# What time step does a head-on Born–Mayer collision allow in molecular dynamics?

I want to simulate the start of a sputtering cascade, in which an Al atom with a kinetic energy of 80 eV strikes Al. I integrate Newton's equations with the Verlet method, and I describe close encounters by the Born–Mayer repulsion $V(r)=A\,e^{-r/b}$. For a harmonic oscillator the Verlet step has to be shorter than $2/\omega$, but a repulsive exponential has no minimum to oscillate about. What takes the place of $\omega$? Can the head-on collision be solved in closed form? And does a step below the resulting limit give the recoil atom the right energy?

---

## Answer

The head-on collision has a closed-form solution, and the curvature of the potential at closest approach supplies the frequency. With $v$ the relative speed at large separation and $E_{\rm cm}$ the energy in the centre-of-mass frame, the trajectory is

$$r(t)=r_{\min}+2b\ln\cosh\frac{vt}{2b},\qquad r_{\min}=b\ln\frac{A}{E_{\rm cm}},$$

and the local harmonic stability limit of the Verlet method is $\Delta t<2\sqrt2\,b/v$. A step that satisfies this inequality can still give a wrong recoil energy. The first seven problems below establish these statements, and the eighth applies them to aluminium.

**Premises and conventions**

- Two classical, nonrelativistic point particles move on the $z$ axis. The projectile has mass $m_1$, initial speed $v$ and initial kinetic energy $E_0=\tfrac12m_1v^2$. The target has mass $m_2$ and is initially at rest.
- The separation is $r=z_2-z_1>0$, and the projectile arrives from negative $z$.
- The particles interact through $V(r)=A\,e^{-r/b}$ with $A>0$ and $b>0$. The model contains no forces from other atoms and no energy loss to electrons.
- We require $A>E_{\rm cm}$, so that the particles turn round at a positive separation.
- Time is counted from closest approach. A dot means $d/dt$, and a prime on $V$ means $d/dr$. The integration step $\Delta t$ is constant.

### Problem 1. The turning point

*Reduce the collision to one coordinate, find the distance of closest approach, and remove all parameters by scaling.*

**Solution.** The equations of motion are $m_1\ddot z_1=V'(r)$ and $m_2\ddot z_2=-V'(r)$. Define the total mass $M=m_1+m_2$ and the reduced mass $\mu=m_1m_2/M$. Adding the two equations shows that the centre of mass $Z=(m_1z_1+m_2z_2)/M$ moves at the constant velocity $m_1v/M$. Dividing each equation by its mass and subtracting gives

$$\mu\ddot r=-V'(r)=\frac Ab\,e^{-r/b}. \tag{1}$$

Multiply by $\dot r$ and integrate. At large separation $V\to0$ and $\dot r^2\to v^2$, which fixes the constant:

$$\tfrac12\mu\dot r^2+A\,e^{-r/b}=E_{\rm cm},\qquad E_{\rm cm}=\tfrac12\mu v^2=\frac{m_2}{M}E_0. \tag{2}$$

At closest approach $\dot r=0$, so the potential energy equals $E_{\rm cm}$ and

$$r_{\min}=b\ln\frac{A}{E_{\rm cm}}. \tag{3}$$

Now introduce the scaled separation and the scaled time

$$x=\frac{r-r_{\min}}{b},\qquad \tau=\frac{vt}{b},$$

and let a prime on $x$ mean $d/d\tau$. By (3) the potential is $V=E_{\rm cm}e^{-x}$, and the relative velocity is $\dot r=v\,x'$. Equations (2) and (1) become

$$x'^2+e^{-x}=1,\qquad x''=\tfrac12e^{-x}. \tag{4}$$

No parameter is left in (4). Changing $A$ shifts the collision along $r$ without altering its course in time, and the time scale is $b/v$.

### Problem 2. The trajectory

*Integrate (4), and find the straight lines that the trajectory approaches long before and long after the collision.*

**Solution.** On the outgoing branch $x'=+\sqrt{1-e^{-x}}$, with $x=0$ at $\tau=0$. Separate the variables and substitute $w=e^{y/2}$, for which $dy=2\,dw/w$ and $\sqrt{1-e^{-y}}=\sqrt{w^2-1}/w$:

$$\tau=\int_0^x\frac{dy}{\sqrt{1-e^{-y}}}=2\int_1^{e^{x/2}}\frac{dw}{\sqrt{w^2-1}}=2\,\operatorname{arcosh}e^{x/2}.$$

Hence $e^{x/2}=\cosh(\tau/2)$, or $x=2\ln\cosh(\tau/2)$. The equation of motion is unchanged by $\tau\to-\tau$, and $x'(0)=0$, so the same even function describes the incoming branch. In the original variables,

$$\boxed{r(t)=r_{\min}+2b\ln\cosh\frac{vt}{2b}} \tag{5}$$

The relative velocity and the fraction $s$ of $E_{\rm cm}$ that is stored as potential energy follow at once:

$$\dot r=v\tanh\frac{vt}{2b},\qquad s\equiv\frac{V}{E_{\rm cm}}=\operatorname{sech}^2\frac{vt}{2b}. \tag{6}$$

The identity $\tanh^2+\operatorname{sech}^2=1$ confirms that (6) satisfies the energy equation (2) at every instant.

For large $|\tau|$ we have $\cosh(\tau/2)\to\tfrac12e^{|\tau|/2}$, so the asymptotes are

$$x\to|\tau|-2\ln2. \tag{7}$$

They describe free flight inwards and outwards at the relative speed $v$. They cross at $\tau=0$, a distance $2b\ln2$ inside the true turning point.

### Problem 3. The force pulse and the recoil

*Find the height, duration and impulse of the force on the target, and the motion of the target in the laboratory.*

**Solution.** The force on the target is $F=-V'=V/b$. By (6),

$$F(t)=\frac{E_{\rm cm}}{b}\operatorname{sech}^2\frac{vt}{2b}. \tag{8}$$

Its peak value is $E_{\rm cm}/b$. It falls to half of that where $\cosh(vt/2b)=\sqrt2$, that is, at $|t|=(2b/v)\ln(1+\sqrt2)$. The full width at half maximum is therefore

$$t_{\rm w}=4\ln(1+\sqrt2)\,\frac bv, \tag{9}$$

or 3.53 times $b/v$. Since $\int_{-\infty}^{\infty}\operatorname{sech}^2(\tau/2)\,d\tau=4$, the impulse is

$$\int_{-\infty}^{\infty}F\,dt=\frac{4E_{\rm cm}}{v}=2\mu v,$$

which is the impulse needed to reverse the relative velocity.

The target sits at $z_2=Z+(m_1/M)\,r$, so its velocity is

$$\dot z_2=\frac{m_1}{M}\,(v+\dot r)=\frac{m_1v}{M}\left(1+\tanh\frac{vt}{2b}\right).$$

Integrating from $t=-\infty$ gives its displacement from the initial position:

$$\Delta z_2(t)=\frac{2m_1b}{M}\ln\left(1+e^{vt/b}\right).$$

For equal masses the target has thus moved by $b\ln2$ at the moment of closest approach.

Write the final relative velocity as $u_{\rm out}v$, so that the formula for the recoil also covers a numerical trajectory that ends with the wrong speed. The target then leaves with the velocity $(m_1/M)\,v\,(1+u_{\rm out})$ and the kinetic energy

$$T=\frac{m_1m_2}{M^2}\,(1+u_{\rm out})^2\,E_0. \tag{10}$$

The trajectory (5) has $u_{\rm out}=1$, which gives $T=4m_1m_2E_0/M^2$. For equal masses the projectile stops and the target takes the whole energy $E_0$.

### Problem 4. Verlet stability for a constant frequency

*Show that the Verlet method separates in the same way as the equations of motion. Then find the steps for which it keeps a harmonic oscillation bounded.*

**Solution.** Let the index $n$ count time steps. For a particle of mass $m$ under the force $F_n$, the Verlet method and its velocity are defined by

$$z_{n+1}-2z_n+z_{n-1}=\frac{F_n}{m}\,\Delta t^2,\qquad \dot z_n=\frac{z_{n+1}-z_{n-1}}{2\Delta t}.$$

Both relations are linear in the positions. In the mass-weighted sum over the two particles the forces cancel, so the numerical centre of mass moves uniformly. The difference of the two updates gives

$$r_{n+1}-2r_n+r_{n-1}=-\frac{V'(r_n)}{\mu}\,\Delta t^2. \tag{11}$$

The whole integration error therefore lies in the relative motion. In particular, the error of the total laboratory energy equals the error of the energy of relative motion, and (10) remains valid for the numerical trajectory.

For a harmonic coordinate with $\ddot q=-\omega^2q$ and $\omega>0$, the method reads

$$q_{n+1}-(2-\omega^2\Delta t^2)\,q_n+q_{n-1}=0.$$

The trial solution $q_n=\lambda^n$ requires

$$\lambda+\frac1\lambda=2-\omega^2\Delta t^2.$$

The two roots have the product 1, and there are three cases.

1. For $\omega\Delta t<2$ the roots are $\lambda=e^{\pm i\theta}$ with $\sin(\theta/2)=\omega\Delta t/2$. They are distinct and have modulus 1, so every solution is bounded.
2. For $\omega\Delta t=2$ there is a double root $\lambda=-1$. The second solution is $n(-1)^n$, whose magnitude grows linearly.
3. For $\omega\Delta t>2$ the roots are $\lambda=-e^{\pm\kappa}$ with $\cosh(\kappa/2)=\omega\Delta t/2$. One solution alternates in sign and grows exponentially.

The condition for stability is thus

$$\omega\,\Delta t<2. \tag{12}$$

### Problem 5. The local limit for the collision

*Define a local frequency along the trajectory, find its maximum, and apply (12). Check whether an off-centre collision can give a higher frequency.*

**Solution.** Take two neighbouring solutions of (11) that differ by a small amount $\delta r_n$. Subtract their equations and keep the first order in $\delta r_n$:

$$\delta r_{n+1}-2\,\delta r_n+\delta r_{n-1}=-\frac{V''(r_n)}{\mu}\,\Delta t^2\,\delta r_n.$$

The force common to both trajectories has dropped out, so no minimum of the potential is needed. The difference obeys the oscillator recurrence of Problem 4 with $\omega^2=V''/\mu$. We define the *local harmonic limit* by evaluating this frequency on the trajectory (5), freezing it at its largest value, and imposing (12).

For the exponential, $V''=V/b^2$. With (6) and $E_{\rm cm}/\mu=v^2/2$,

$$\omega(t)=\frac{v}{\sqrt2\,b}\operatorname{sech}\frac{vt}{2b},\qquad \omega_{\max}=\frac{v}{\sqrt2\,b}. \tag{13}$$

The maximum lies at closest approach, and (12) becomes

$$\boxed{\Delta t<\Delta t_{\rm c}=\frac{2\sqrt2\,b}{v}=2b\sqrt{\frac{m_1}{E_0}}} \tag{14}$$

The prefactor $A$ is absent because the curvature at the turning point is $E_{\rm cm}/b^2$, wherever that point lies. The target mass is absent because the curvature and the inertia are both proportional to $\mu$. In terms of length, (14) says that the incoming projectile must travel less than $2\sqrt2\,b$ in one step.

In an off-centre collision at the same $v$, the kinetic energy of relative motion is still non-negative. Hence $V\le E_{\rm cm}$, and the curvature along the line of centres cannot exceed $E_{\rm cm}/b^2$. A small displacement $y$ across the line of centres changes the potential by $V'y^2/(2r)$. This transverse curvature $V'/r$ is negative, so it produces no oscillation and no condition of the type (12). The head-on collision therefore sets the most restrictive local limit among all impact parameters.

The frequency (13) changes during the encounter, and the phase that it accumulates is

$$\int_{-\infty}^{\infty}\omega(t)\,dt=\frac{v}{\sqrt2\,b}\cdot\frac{2\pi b}{v}=\sqrt2\,\pi.$$

This is less than the $2\pi$ of one oscillation. Moreover, (9) and (14) give $t_{\rm w}/\Delta t_{\rm c}=\sqrt2\ln(1+\sqrt2)$, so at the limit the width of the force pulse spans 1.25 steps. The argument of Problem 4 assumed a constant frequency, so the accuracy of the collision has to be found by a separate calculation.

### Problem 6. The energy error during the collision

*Find the error of the numerical energy to second order in the step. From it, obtain the step that keeps the error within a given fraction of $E_{\rm cm}$.*

**Solution.** Define the scaled step $h=v\Delta t/b$, so that the limit (14) is $h<2\sqrt2$. The recurrence (11) and the scaled velocity become

$$x_{n+1}-2x_n+x_{n-1}=\tfrac12h^2e^{-x_n},\qquad u_n=\frac{x_{n+1}-x_{n-1}}{2h}. \tag{15}$$

The numerical energy of relative motion is $E_n=E_{\rm cm}\,(u_n^2+e^{-x_n})$. For small $h$, regard the points $x_n$ as samples of a smooth function $x(\tau)$ and expand $x_{n\pm1}$ in Taylor series. This gives

$$x''+\frac{h^2}{12}\,x''''=\tfrac12e^{-x}+O(h^4),\qquad u=x'+\frac{h^2}{6}\,x'''+O(h^4).$$

Multiply the first relation by $2x'$. Because $x'x''''$ is the derivative of $x'x'''-\tfrac12x''^2$, every term can be integrated:

$$x'^2+e^{-x}+\frac{h^2}{6}\left(x'x'''-\tfrac12x''^2\right)=1+O(h^4).$$

The constant is 1 because the incoming free flight has $x'=-1$ and vanishing higher derivatives. The second relation gives $u^2=x'^2+\tfrac13h^2x'x'''+O(h^4)$. Eliminating $x'^2$ between the two results leaves

$$u^2+e^{-x}-1=h^2\left(\frac{x'x'''}{6}+\frac{x''^2}{12}\right)+O(h^4).$$

Inside the bracket we may use the continuous trajectory, since its correction contributes at order $h^4$. From (4) and (6) we have $x'^2=1-s$, $x''=s/2$ and $x'''=-s\,x'/2$. The bracket is then $-s(1-s)/12+s^2/48$, and

$$\frac{E_n-E_{\rm cm}}{E_{\rm cm}}=\frac{h^2}{48}\,(5s^2-4s)+O(h^4). \tag{16}$$

As the atoms approach, $s$ rises from 0 to 1. The second-order error is at first negative and reaches its minimum $-h^2/60$ at $s=2/5$. It passes through zero at $s=4/5$ and rises to $+h^2/48$ at closest approach. On the way out it runs through the same values in reverse and returns to zero.

The largest magnitude is $h^2/48$. To this order, keeping the error within $\varepsilon E_{\rm cm}$ throughout the collision requires $h\le\sqrt{48\varepsilon}$, or

$$\Delta t\le\Delta t_\varepsilon=4\sqrt{3\varepsilon}\;\frac bv=\sqrt{6\varepsilon}\;\Delta t_{\rm c}. \tag{17}$$

The step for a given accuracy thus scales with $b/v$ in the same way as the stability limit, and their ratio is fixed by the tolerance $\varepsilon$.

### Problem 7. The energy error left after the collision

*Iterate (15) with steps of 0.9 and 0.5 times $\Delta t_{\rm c}$. Decide whether the limit (14) is sufficient for the atoms to separate with the right energy.*

**Solution.** The second-order term in (16) vanishes after the collision, so we find the lasting error from the recurrence itself. Besides $h$, the result can depend on where the time grid falls relative to the collision. Describe this by a phase $\phi$ between 0 and 1, and start on the incoming asymptote (7) at $\tau=-(N+\phi)h$, with $N$ an integer:

$$x_0=(N+\phi)\,h-2\ln2,\qquad x_1=x_0-h.$$

Apply (15) for $n=1,\dots,2N$ and read off the outgoing speed from the last two points. Summing the recurrence over these steps gives

$$u_{\rm out}=\frac{x_{2N+1}-x_{2N}}{h}=-1+\frac h2\sum_{n=1}^{2N}e^{-x_n}.$$

The sum takes the place of the impulse integral of Problem 3, and it has to supply a change of 2 in the scaled velocity for $u_{\rm out}$ to equal 1. The outgoing kinetic energy of relative motion is $E_{\rm out}=u_{\rm out}^2E_{\rm cm}$. The local frequency at a sampled point follows from $\omega_n^2=V''(r_n)/\mu$, which gives $\omega_n\Delta t=(h/\sqrt2)\,e^{-x_n/2}$.

Four runs give the following values. At the first and last point of each, the potential energy is at most 6.3 × 10⁻⁶ times $E_{\rm cm}$.

| $\Delta t/\Delta t_{\rm c}$ | $N$ | $\phi$ | largest $\omega_n\Delta t$ | $E_{\rm out}/E_{\rm cm}$ |
|---|---|---|---|---|
| 0.9 | 5 | 1/4 | 1.93 | 0.937 |
| 0.9 | 5 | 3/4 | 1.87 | 1.352 |
| 0.5 | 10 | 1/4 | 1.02 | 0.998 |
| 0.5 | 10 | 3/4 | 0.998 | 1.002 |

In all four runs the condition $\omega_n\Delta t<2$ holds at every sampled point. With the longer step, one run nevertheless loses energy, while the other gains more than a quarter of $E_{\rm cm}$. The limit (14) is therefore not sufficient for a correct outgoing energy, and the sign of the error depends on the phase of the time grid. With the shorter step, both runs end within one percent of the correct energy.

The step $\Delta t$ is varied in the plot up to the local limit $\Delta t_{\rm c}$, and the curves show the outgoing energy from (15) for the phases $\phi=1/4$ and $\phi=3/4$, with $N=10$ throughout. Both stay close to the exact value $E_{\rm out}=E_{\rm cm}$ up to about half the limit. At longer steps they separate, and for $\phi=3/4$ the spurious energy gain grows steeply while the step still satisfies (14).

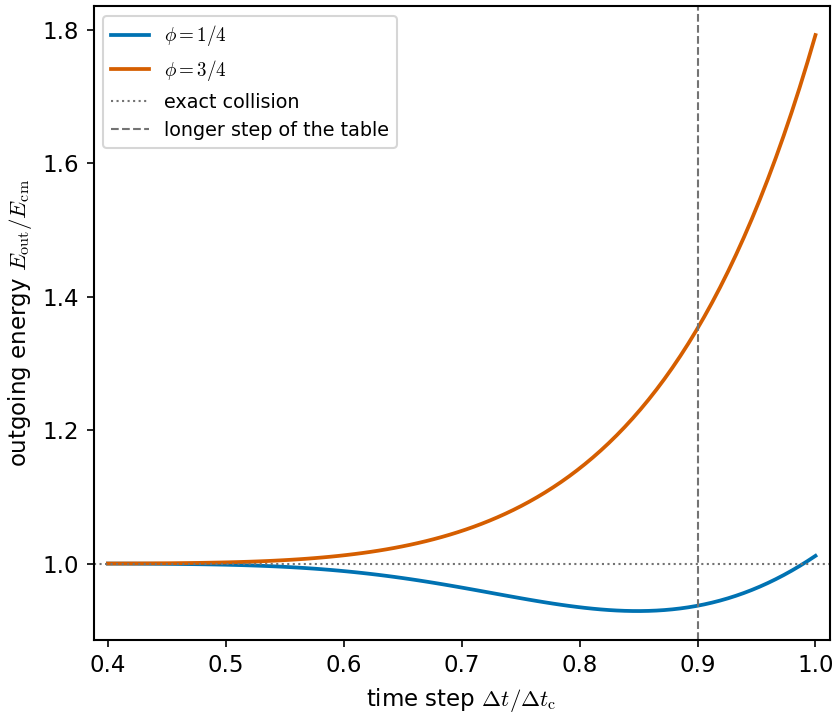

The recurrence (15) contains no parameter other than $h$. The table consequently applies to any masses, energy and Born–Mayer parameters for which the numerical separation $r_n=r_{\min}+b\,x_n$ stays positive. By (3), this requires $A/E_{\rm cm}$ to exceed the largest sampled value of $e^{-x_n}$, which is 1.154 in these four runs.

### Problem 8. An Al atom of 80 eV striking Al

*Treat the first impact as an isolated head-on collision with an Al atom at rest. Take $m_1=m_2=m$ with the mass 26.98 amu, and use the assumed model parameters $A$ = 2500 eV and $b$ = 0.25 Å. Find (a) the course of the collision, (b) the local limit, compared with the limit set by lattice vibrations, (c) the recoil energies in the runs of Problem 7, and (d) the step for the tolerance $\varepsilon$ = 0.001.*

**Solution.** The collision lengths, forces and times below rest on the assumed potential and are results of this model.

**(a) The collision.** Equal masses give $\mu=m/2$ and $E_{\rm cm}=E_0/2$, which is 40 eV. This is below $A$, as the premises require. Equations (3), (8) and (9), with the target displacement from Problem 3, give:

| Quantity | Formula | Value |
|---|---|---|
| Relative speed | $v=\sqrt{2E_0/m}$ | 23.9 km/s |
| Time scale | $b/v$ | 1.05 fs |
| Closest approach | $b\ln(A/E_{\rm cm})$ | 1.03 Å |
| Peak force | $E_{\rm cm}/b$ | 160 eV/Å |
| Width of the force pulse | $4\ln(1+\sqrt2)\,b/v$ | 3.68 fs |
| Target displacement at $t=0$ | $b\ln2$ | 0.173 Å |

By (10), the projectile stops and the struck atom leaves with the full 80 eV.

**(b) The limits.** Equation (13) gives $\omega_{\max}$ = 677 rad/ps, and (14) gives

$\Delta t_{\rm c}$ = **2.96 fs**.

Represent the lattice vibrations by a Debye model, whose highest frequency is $\omega_{\rm D}=k_{\rm B}\Theta_{\rm D}/\hbar$. The Debye temperature of Al is $\Theta_{\rm D}$ = 428 K (compiled value, Wikipedia), so $\omega_{\rm D}$ = 56.0 rad/ps. For this frequency, (12) allows steps up to $2/\omega_{\rm D}$ = 35.7 fs. That is 12.1 times the collision limit, and it is longer than the width of the force pulse.

Setting $2b\sqrt{m/E_0}=2/\omega_{\rm D}$ shows that the two limits coincide at $E_0=mb^2\omega_{\rm D}^2$, which is 0.549 eV. Above this energy the collision sets the shorter limit.

Later in a cascade both partners of a collision may be moving. Suppose that their kinetic energies before an isolated encounter add up to at most $E_0$. Their relative speed then obeys

$$|\mathbf v_1-\mathbf v_2|^2\le2\,(v_1^2+v_2^2)\le\frac{4E_0}{m}=2v^2.$$

The local limit for any such encounter is therefore at least $\Delta t_{\rm c}/\sqrt2=2b/v$, or 2.09 fs.

**(c) The recoil energy.** For equal masses, (10) becomes $T=\tfrac14(1+u_{\rm out})^2E_0$. The ratio $A/E_{\rm cm}$ = 62.5 keeps the separation positive in the four runs of Problem 7, which give:

| Step | $T$ for $\phi=1/4$ | $T$ for $\phi=3/4$ |
|---|---|---|
| 2.66 fs | 77.46 eV | 93.57 eV |
| 1.48 fs | 79.93 eV | 80.07 eV |

With the longer step and $\phi=3/4$, the recoil starts the cascade with more energy than the projectile brought in, although the step is below $\Delta t_{\rm c}$.

**(d) The step for the given tolerance.** The tolerance corresponds to an energy error of 0.040 eV. By (17), the step is 0.0775 times the local limit:

$\Delta t_\varepsilon$ = **0.229 fs**.

With this step the incoming atom advances 0.0548 Å per step, and the width of the force pulse spans 16 steps. Both $\Delta t_{\rm c}$ and $\Delta t_\varepsilon$ are independent of the assumed $A$, proportional to the assumed $b$, and proportional to $E_0^{-1/2}$. For the 80 eV impact in this model, local harmonic stability requires a step below 2.96 fs, and holding the second-order energy error within 0.040 eV requires a step of at most 0.229 fs.